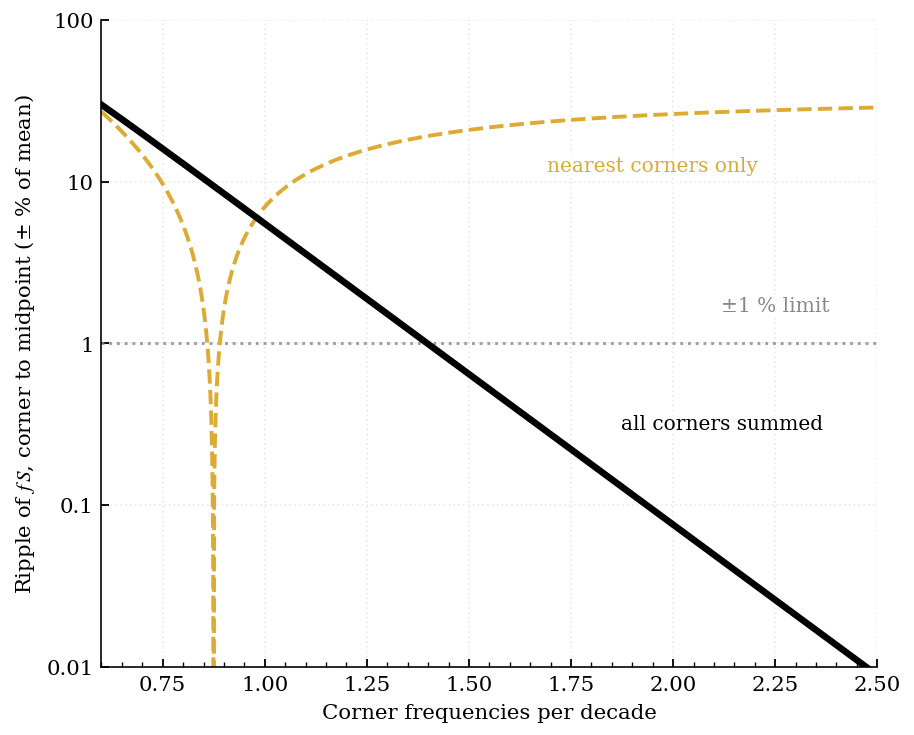

A noise generator adds independent white sources, each passed through a first-order low-pass filter. The corner frequencies are evenly spaced on a log axis, and the gains give every filtered output the same variance. The sum approximates $1/f$ noise, so $fS$ (frequency times spectral density) should be flat. The curves are calculated for an endless ladder of corners and show only the size of the ripple, not its sign.

**Task**

1. Take three pieces: the dashed curve left of its notch, the dashed curve right of it, and the black line. For each, is $fS$ higher at the corners or midway between them?
2. Choose the sparsest ladder that keeps the ripple within ±1 %: 0.875, 1.25, 1.5 or 2 corners per decade.

**Line of reasoning**

*Dashed, right: midpoints high.* The truncated sum keeps one filter at a corner but two at a midpoint. In a very dense ladder these contribute almost equally, so the values approach 1 and 2, and the ripple approaches $(2-1)/(2+1) = 33\,\%$. That is the ceiling towards which the dashed curve is bending.

*Dashed, left: corners high.* A notch running off the bottom of a log axis marks a zero of the difference, and here the difference changes sign. At 0.6 corners per decade, the two neighbours together give a midpoint only 0.57 of what one filter gives at its own corner.

*Black: corners high throughout.* At the left edge the two curves nearly meet, because distant filters matter little there, so the black line starts with the same sign. It has no notch, hence no zero at which the order could reverse. Right of the dashed notch, the omitted tails therefore do more than correct the ripple's size: they exchange its maxima and minima.

*The choice: 1.5 per decade.* The notch at 0.875 belongs to the truncation; directly above it, the black line shows a real ripple just under 10 %. The black line crosses the dotted limit between the second and third candidates, which settles the matter. Three corners every two decades means a frequency ratio of $10^{2/3} = 4.64$ between neighbours.

**Is 2 per decade worth the extra filters?**

From the dotted line to the bottom axis, the black line falls by a factor of 100 over about 1.1 corners per decade. Half a corner more per decade thus cuts the ripple roughly eightfold. The ±1 % ripple limit does not require this, but a flatter spectrum does. With independent corner errors of 1 % rms, and gains readjusted to keep the variances equal, ripple and scatter together come to 0.56 % rms at 1.5 per decade and 0.28 % at 2. Perfect components at 1.5 would still leave 0.46 %. Once at 2, scatter dominates, and tighter components become the better purchase.

A real ladder also ends. Continue it two decades beyond the working band on each side; at either density, the filters missing beyond the nearer end then cost less than 0.4 % at the band edge.